Maxwell constraint counting and the rigidity threshold: a wrong attempt and its repair

THE MODEL

How many bonds does a network need to hold its shape? The first derivation below, lines W1 to W4, gives a wrong answer.

Take N sites of a lattice in d dimensions, each with z nearest neighbours. The triangular lattice has d = 2 and z = 6; the face-centred cubic (fcc) lattice has d = 3 and z = 12. Each nearest-neighbour bond is present independently with probability p. A bond is a central-force spring, unstressed at rest and freely hinged at both ends. Displacements are treated to first order, and the boundaries are free. Quantities per site are averages over bond configurations in the limit of a large sample. Since each bond is shared by two sites, the number of bonds is

N_b = zpN/2.   (1)

A zero mode is a pattern of displacements that stretches no bond. Let N₀ be the number of independent zero modes. A network is rigid if it has no zero modes besides the rigid-body motions, of which there are 3 in the plane and 6 in space. The floppy-mode fraction is f = N₀/(dN), so a large rigid network has f = 0.

THE WRONG ATTEMPT

W1. Without bonds, the network consists of N separate pieces.

W2. Each added bond joins two rigid pieces into one rigid piece, so N_b bonds leave N − N_b pieces.

W3. The network is rigid when one piece is left. By equation (1), for large N this happens at p = 2/z. The threshold is therefore 1/3 for the triangular lattice and 1/6 for fcc. (Wrong.)

W4. As a check, use the known threshold for an infinite connected cluster in independent bond percolation on the triangular lattice, p_conn = 2 sin(π/18) = 0.347. It lies within 4.2 percent of 1/3, so the result is confirmed. (Wrong.)

THE SYMPTOM

At p = 2/z there is one bond per site. A zero mode must satisfy one linear equation per bond, and N equations for dN displacement components leave at least (d − 1)N independent solutions. Hence

f ≥ 1 − 1/d at p = 2/z.   (2)

The network that W3 calls rigid can still move freely in at least half of its degrees of freedom on the triangular lattice, and in at least two thirds of them on fcc.

Four sites are enough to show the defect. Take a rhombus of the triangular lattice, with corners 1, 2, 3, 4 at (0, 0), (1, 0), (3/2, √3/2) and (1/2, √3/2) in units of the bond length. According to W2, three of its sides make it one rigid piece, and all four sides make it zero pieces, which is meaningless.

Now keep all four sides, hold corners 1 and 2, and move corners 3 and 4 by the same small vector ε(−√3/2, 1/2). Side 3–4 translates, and the two slanted sides are perpendicular to the motion, so no side stretches. Yet the distance between corners 2 and 4 changes by ε√3/2. The rhombus is connected, but it shears at no cost.

THE FAULTY LINE

The fault is in W2, which contains two false claims.

The first is that connected means rigid. Two extended rigid bodies have 3 relative motions in the plane and 6 in space, and one spring between them removes one. It connects the bodies without locking them. Line W4 repeats this mistake, because it compares the answer with a threshold for connection, which tests nothing about stiffness.

The second is that every bond has an effect. Suppose we repair the first claim by charging one degree of freedom per bond, but still count every bond. That gives N₀ = dN − N_b, and this formula fails too.

Test it on a wheel of the triangular lattice: a hub, its six neighbours, six spokes and six rim bonds. The formula gives N₀ = 14 − 12 = 2, fewer than the 3 rigid-body motions that the wheel must have. To find the true number, start from one triangle and attach each of the other four sites by two non-collinear bonds. Each step keeps the structure rigid, so 11 bonds already give N₀ = 3. The twelfth bond, which closes the rim, removes nothing. It is redundant.

THE MENDED DERIVATION

Step 1. Count independent constraints.

Let uᵢ be the displacement of site i, and n the unit vector from site i to a bonded site j. The extension of that bond is n·(uⱼ − uᵢ). Collect all the extensions in a vector e and all the displacements in a vector u:

e = Cu,

where the matrix C has N_b rows and dN columns. If the bonds carry tensions t, the work needed for a small displacement is t·e = (Cᵀt)·u, so the bonds exert the forces −Cᵀt on the sites.

Zero modes solve Cu = 0. A state of self-stress is a set of tensions that balances at every site with no external load, so it solves Cᵀt = 0. Let N_s be the number of independent states of self-stress. A matrix and its transpose have the same rank R, and the rank–nullity theorem gives N₀ = dN − R and N_s = N_b − R. Subtracting,

N₀ − N_s = dN − N_b.   (3)

This is the Maxwell–Calladine relation. A new bond either raises R by one and removes a zero mode, or leaves R unchanged and adds a state of self-stress. Thus N_s is the number of redundant bonds.

The rhombus has N₀ = 4 and N_s = 0, in agreement with 8 − 4. In the wheel, give every spoke the tension τ and every rim bond the tension −τ. The six pulls on the hub cancel. At a rim site the tangential forces cancel, and the inward force is τ − 2τ cos 60° = 0. This is the wheel's one state of self-stress, and equation (3) reads 3 − 1 = 14 − 12.

Step 2. Apply the count to the diluted lattice.

Write s = N_s/N. Dividing equation (3) by dN and using equation (1) gives

f = f_M + s/d, with f_M = 1 − zp/(2d).   (4)

Since s cannot be negative, the Maxwell count f_M is a lower bound on f. The Maxwell approximation is the mean-field premise that no bond is redundant until the floppy modes are used up. It sets f = f_M up to the point where this vanishes, the Maxwell threshold

p_M = 2d/z.   (5)

This is 2/3 for the triangular lattice and 1/2 for fcc. Two statements follow from equation (4) without that premise: below p_M the network cannot be rigid as a whole, and at p_M the zero modes and the states of self-stress are equally numerous per site.

Step 3. Bound what the approximation leaves out.

A site of the triangular lattice is the hub of a complete wheel with probability p¹². The self-stresses of different wheels are independent. To see this, lay the x axis along a bond direction and, in any combination of wheel stresses, pick a hub with the largest x. Its spoke along +x belongs to three other possible wheels, all with hubs at larger x. These are absent from the combination, so the tension in that spoke cannot cancel. Therefore

s ≥ p¹² (triangular lattice),   (6)

and redundant bonds occur at every p > 0.

Floppy modes also persist. A site with j bonds, where j < d, can move in at least d − j independent directions while all other sites stay fixed. Such modes on different sites are independent. Put q = 1 − p, weight d − j with the binomial probability of having j bonds out of z, sum over j < d and divide by d:

f ≥ q⁶ + 3pq⁵ (triangular),
f ≥ q¹² + 8pq¹¹ + 22p²q¹⁰ (fcc).   (7)

So f is positive at every p < 1, and its vanishing cannot define a threshold in the randomly diluted lattice.

Define instead a rigid cluster as a set of sites that moves as one rigid body in every zero mode. The rigidity threshold p_R is the value of p above which an infinite rigid cluster exists. Disconnected parts can be translated separately, so a rigid cluster lies within a connected one, and p_R ≥ p_conn. The rhombus shows that a connected cluster need not be rigid.

Solving equation (4) for p at the threshold gives

p_R = p_M (1 − f_R + s_R/d),   (8)

where f_R and s_R are the values of f and s at p_R. Surviving floppy modes lower p_R relative to p_M, and redundant bonds raise it. The Maxwell threshold estimates p_R by dropping the difference of these two terms.

Step 4. Add bond bending for a covalent network.

Now take atoms in three dimensions with both bond lengths and bond angles constrained. An atom with r bonds owns r/2 stretching constraints. Assume that the bonds of a two-fold atom are not collinear, and that those of an atom with r ≥ 3 are not coplanar. The r bond directions have 2r degrees of freedom, of which 3 are common rotations that change no angle. This leaves 2r − 3 bending constraints for r ≥ 2.

For r = 1 that expression gives −1, whereas the correct number is 0. Each one-fold atom therefore needs a correction of +1. With mean coordination ⟨r⟩, a fraction x₁ of one-fold atoms and no unbonded atoms, the number of constraints per atom is

n_c = ⟨r⟩/2 + 2⟨r⟩ − 3 + x₁.

Give C one row for each of these constraints. The rank argument of step 1 is unchanged, so f = f_M + s/3, with

f_M = 1 − n_c/3 = 2 − 5⟨r⟩/6 − x₁/3.   (9)

The Maxwell count vanishes at

⟨r⟩ = 12/5 − 2x₁/5 = 2.4 − 0.4 x₁.   (10)

Without one-fold atoms, f_M = 2 − 5⟨r⟩/6 and the Maxwell threshold is ⟨r⟩ = 2.4. Line W2, with N_b = N⟨r⟩/2, would have put the threshold at ⟨r⟩ = 2.

THE SIZE OF THE ERROR

The wrong threshold 2/z is smaller than p_M by the factor d. On the triangular lattice it is 0.333 instead of 0.667, too low by 50 percent. On fcc it is 0.167 instead of 0.500, too low by 66.7 percent. Using the true connectivity threshold does not rescue the attempt: for the triangular lattice, p_conn is 47.9 percent below p_M, and equation (4) gives f ≥ 0.479 there.

Ignoring redundancy alone makes an error of s/d in f. At p_M the Maxwell count is zero, whereas the bounds (7) give f ≥ 0.00960 for the triangular lattice and f ≥ 0.00757 for fcc. Since N_b = dN and s = df at that point, at least 0.960 percent and 0.757 percent of the respective bonds are redundant. The full triangular lattice, rigid by the same site-by-site construction as the wheel, has f = 0, while the count gives f_M = −1/2. There s = 1, and one bond in three is redundant.

The bond probability p runs from 0 to 1 in the plot, which shows two lower bounds on f for the triangular lattice (d = 2, z = 6): the Maxwell count f_M and the local bound (7). At the wrong threshold 2/z the Maxwell count is still 1/2, and it reaches zero only at p_M = 0.667. Beyond that point it is negative and says nothing about f, while the local bound, though small, stays positive at every p < 1.

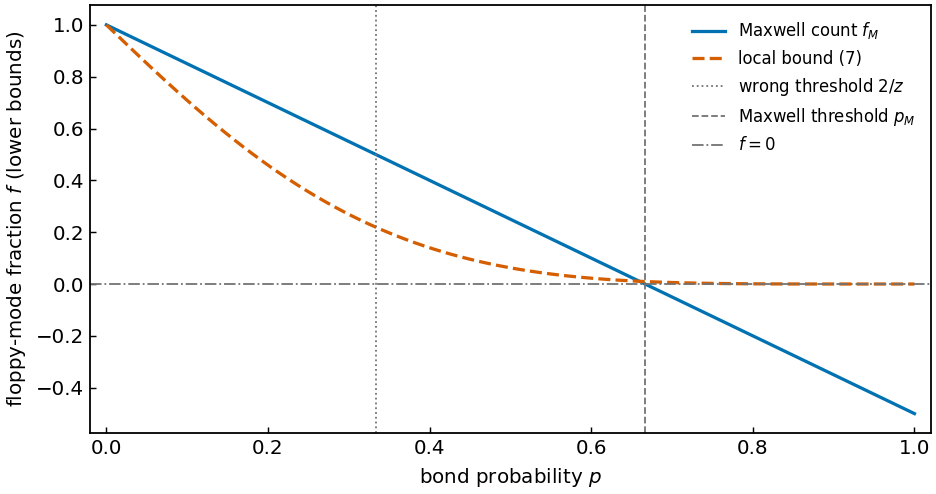

To see what a small shift of the threshold implies, take for the triangular model an assumed value p_R = 0.660, which is not derived here. The Maxwell value 2/3 is then too high by 1.0 percent, and the wrong value 1/3 is too low by 49.5 percent. Equation (8) requires f_R − s_R/2 = 0.010. The bound (6) gives s_R ≥ 0.00683, and hence f_R ≥ 0.0134. With this assumed threshold, the infinite rigid cluster appears while floppy modes and redundant bonds are both present.

Finally, apply equation (9) to a model silica-like dielectric film with assumed coordinations: 4 for silicon, 2 for bridging oxygen, and 1 for a terminal group that is treated as a single atom. Every bond joins a silicon atom to an oxygen atom or a terminal group. With y terminal groups per silicon atom, there are (4 − y)/2 oxygen atoms, 3 + y/2 atoms in all and 4 bonds per silicon atom. Then

⟨r⟩ = 16/(6 + y), x₁ = 2y/(6 + y), f_M = 4(y − 1)/[3(6 + y)].

The Maxwell count vanishes at y = 1, where ⟨r⟩ = 2.29. The wrong criterion ⟨r⟩ = 2 gives y = 2. It allows the model film twice as many terminal groups per silicon atom, at a composition whose floppy-mode fraction is at least 1/6.